# Static latch-up current density of a striped SiC IGBT

## Result and premises

Holes from the back injector of an n-channel IGBT leave through the p body. On their way to the body contact they flow sideways beneath the n⁺ source, and the resulting voltage forward-biases the source–body junction. If this bias reaches the turn-on voltage $V_{on}$ at a total current density $J_L$, then

$$J_L=\frac{V_{on}}{\alpha R_s L_E\,p}.$$

Here $\alpha$ is the fraction of the current carried by holes into the body, $R_s$ the body sheet resistance, $L_E$ the source length along the hole path and $p$ the half-pitch. All currents are magnitudes.

**Derivation.** Per unit stripe length, a half-cell collects the hole current $\alpha Jp$. Let all of it enter the body at the channel-side edge of the source. It then crosses a resistance $R_sL_E$ (per unit stripe length), so the drop is $\alpha JpR_sL_E$. Setting this equal to $V_{on}$ gives the result. The premises are an ohmic body, a source and contact at one potential, and steady state, hence no displacement current.

## Model cell

The cell represents a 15 kV 4H-SiC device at $T_0=$ 300 K. The gap is $E_g=$ 3.26 eV (compiled value, Deguchi 2016), held constant with temperature. Every value in this table is assumed.

| Parameter | Assumed value |
|---|---|
| Half-pitch $p$ | 8 µm |
| Source length $L_E$ | 3 µm |
| Contact width in the half-cell $w_c$ | 1.5 µm |
| Neutral body thickness $t$ | 0.5 µm |
| Acceptor density $N_A$ | 10¹⁸ cm⁻³ |
| Acceptor energy $E_A$; degeneracy $g$ | 200 meV; 4 |
| Valence-band density $N_V(T_0)$ | 2.5 × 10¹⁹ cm⁻³ |
| Body hole mobility $\mu_p(T_0)$ | 50 cm²/(V s) |
| Mobility exponent $m$, $\mu_p\propto T^{-m}$ | 2 |

The values for the drift layer and for carrier injection are likewise assumed.

| Parameter | Assumed value |
|---|---|
| Undepleted drift width $W$ | 140 µm |
| Ambipolar diffusion length $L_a$ | 70 µm |
| Injector efficiency $\gamma$ | 0.8 |
| Hole share of drift-layer mobility $b=\mu_h/(\mu_e+\mu_h)$ | 0.1 |
| Injection prefactor $J_{00}$ | 10⁹ A/cm² |
| Turn-on injection density $J_{on}$ | 1 A/cm² |

## Dimensional analysis

The five dimensional quantities $J_L,V_{on},R_s,L_E,p$ involve three independent dimensions: voltage, current and length. Two groups remain, besides the pure numbers $\alpha$ and $w_c/p$:

$$\Pi=\frac{J_LR_sL_Ep}{V_{on}},\qquad \lambda=\frac{L_E}{p}.$$

The drop is linear in $\alpha J$, so $\Pi=G(\lambda,w_c/p)/\alpha$. Edge entry gives $G=1$. Dimensions alone do not fix $G$; the place where holes enter does.

## Geometry: short and long sources

Now let holes arrive uniformly over the half-cell. Define $a=p-L_E-w_c$, the width outside source and contact. At distance $x$ from the channel-side edge, the sideways current per unit stripe length is $\alpha J(a+x)$. Integrating over the source gives

$$J_U=\frac{V_{on}}{\alpha R_sL_E(a+L_E/2)},\qquad \frac{J_U}{J_L}=\frac{1}{1-w_c/p-\lambda/2}.$$

- **Short source**, $L_E\ll2a$: $J_U\simeq\dfrac{V_{on}}{\alpha R_saL_E}\left(1-\dfrac{L_E}{2a}\right)$.
- **Long source**, $L_E\gg2a$: $J_U\simeq\dfrac{2V_{on}}{\alpha R_sL_E^2}\left(1-\dfrac{2a}{L_E}\right)$.
- **Crossover**: the leading forms meet at $L_E=2a$, here 7 µm. The model cell lies on the short-source side.
- **Wide pitch**, at fixed $L_E$ and $w_c$: $J_U\simeq J_L[1+(w_c+L_E/2)/p]$.
- **Smallest pitch**, $a=0$: $J_U=2V_{on}/(\alpha R_sL_E^2)$.

For any entry profile with inward flow, the sideways current nowhere exceeds $\alpha Jp$. The edge-entry value $J_L$ is therefore a lower bound at fixed $\alpha$, $R_s$ and $V_{on}$.

## Body doping: full ionisation and freeze-out

For a uniform, uncompensated, nondegenerate neutral body, the hole density $n_h$ equals the ionised acceptor density:

$$\frac{n_h^2}{N_A-n_h}=K,\qquad K=\frac{N_V}{g}e^{-E_A/kT},\qquad R_s=\frac{1}{q\mu_pn_ht}.$$

The positive root is $n_h=\frac K2\left(\sqrt{1+4N_A/K}-1\right)$.

- **Light doping**, $N_A\ll K$: $n_h\simeq N_A(1-N_A/K)$, so $J_L\propto N_A$ to leading order.
- **Heavy doping**, $N_A\gg K$: $n_h\simeq\sqrt{KN_A}-K/2$, so $J_L\propto\sqrt{N_A}$ to leading order.
- **Crossover**: $N_A=K$, here 2.73 × 10¹⁵ cm⁻³. The ionised fraction there is $(\sqrt5-1)/2$.

These scalings hold $\mu_p$, $t$, $\alpha$ and $V_{on}$ fixed. The model body is on the freeze-out side: a tenfold rise in $N_A$ multiplies $J_L$ by 3.22, not by ten. At fixed $n_h$ and $\mu_p$, $J_L$ is proportional to $t$.

## Drift width: what sets $\alpha$

Let $z$ run from the injector to the body. In a quasi-neutral drift layer under high-level injection, with hole density $n(z)$ and ambipolar diffusivity $D_a$,

$$J_h=bJ-qD_a\frac{dn}{dz},\qquad \frac{d^2n}{dz^2}=\frac{n}{L_a^2}.$$

The boundary conditions are $J_h(0)=\gamma J$ and $n(W)=0$, with $\gamma>b$. High-level injection is taken to hold up to a thin layer at the body junction, in which recombination is neglected. The solution is $n\propto\sinh[(W-z)/L_a]$. The diffusion current thus falls by the factor $1/\cosh w$ across the layer, where $w=W/L_a$:

$$\alpha=b+\frac{\gamma-b}{\cosh w}.$$

- **Thin layer**, $w\ll1$: $J_L\simeq\dfrac{V_{on}}{\gamma R_sL_Ep}\left[1+\dfrac{(\gamma-b)w^2}{2\gamma}\right]$.
- **Thick layer**, $w\gg1$: $J_L\simeq\dfrac{V_{on}}{bR_sL_Ep}\left[1-\dfrac{2(\gamma-b)}{b}e^{-w}\right]$.
- **Crossover**: for $\gamma>2b$, the diffusion and drift parts of $\alpha$ are equal at $\cosh w=(\gamma-b)/b$. Here this means $W=$ 184 µm.

Widening the layer raises $J_L$ towards a ceiling, because the drift share $b$ of the hole current survives.

## Turn-on voltage and temperature

Let the source inject electrons with density $J_{00}e^{-(E_g-qV)/kT}$, and define turn-on by the value $J_{on}$. With $s=\ln(J_{00}/J_{on})$,

$$qV_{on}=E_g-s\,kT.$$

The model holds $J_{00}$ constant, thereby omitting its dependence on temperature and body doping. For $skT\ll E_g$, $V_{on}$ tends to $E_g/q$ with relative correction $-skT/E_g$. The correction reaches half the gap at $T=E_g/(2sk)$, here 913 K. A tenfold larger $J_{on}$ raises $V_{on}$ by 59.5 mV at $T_0$.

Write $f=n_h/N_A$, take $N_V\propto T^{3/2}$ and keep $\alpha$ fixed. Differentiating the ionisation equation gives $d\ln n_h/d\ln K=(1-f)/(2-f)$, and therefore

$$\frac{d\ln J_L}{d\ln T}=\frac{1-f}{2-f}\left(\frac32+\frac{E_A}{kT}\right)-m-\frac{skT}{E_g-skT}.$$

In freeze-out, $f\to0$, the first factor is $1/2$ and ionisation favours a rising $J_L$. At full ionisation, $f\to1$, the first term vanishes and $J_L$ falls with temperature for $m\geq0$ and $s>0$.

At $T_0$ the model slope is 2.30. Since $f$ grows with $T$, the right-hand side decreases steadily while $V_{on}>0$. Its zero is thus a single maximum of $J_L$, at 519 K, where $J_L$ is 1.86 times its value at $T_0$.

Setting the logarithmic slope to zero locates the maximum of $J_L$, which the figure shows by plotting $J_L(T)/J_L(T_0)$ at fixed $\alpha$ for the model body with $N_A=$ 10¹⁸ cm⁻³ and $E_A=$ 200 meV, and for a body held at full ionisation, $f=1$. The model curve rises to its maximum and then falls, whereas the fully ionised curve falls from the start. Each curve is normalised to its own value at $T_0=$ 300 K.

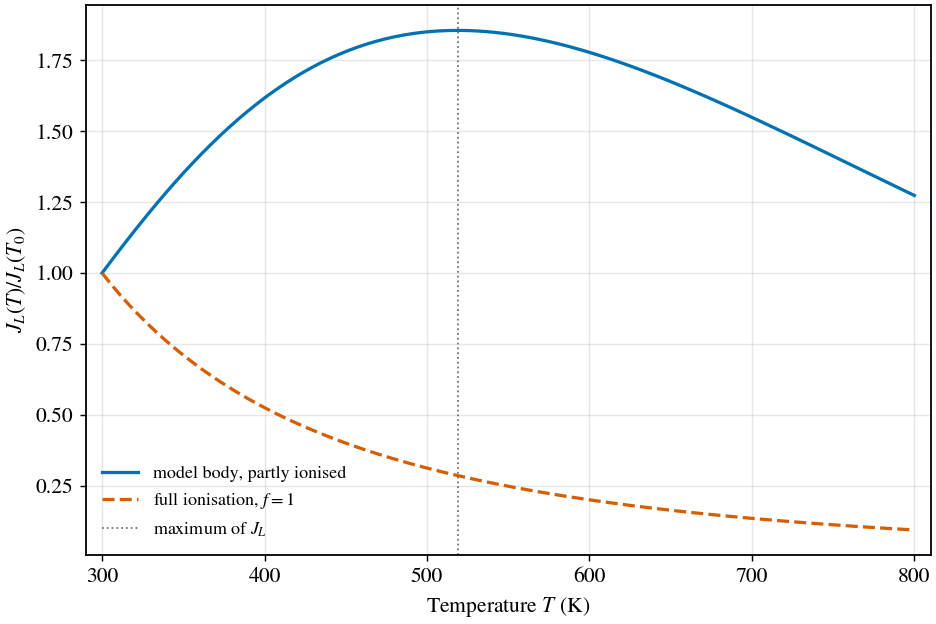

## Numbers for the model cell

| Quantity at $T_0$ | Value |
|---|---|
| Turn-on voltage $V_{on}$ | 2.72 V |
| Ionised fraction $f$ | 0.0509 |
| Sheet resistance $R_s$ | 49.1 kΩ per square |
| Hole fraction $\alpha$ | 0.286 |
| Edge-entry threshold $J_L$ | 809 A/cm² |
| Uniform-entry threshold $J_U$ | 1290 A/cm² |

Both thresholds rest on the assumed parameters and belong to the model cell. Their ratio, 1.60, comes from geometry alone.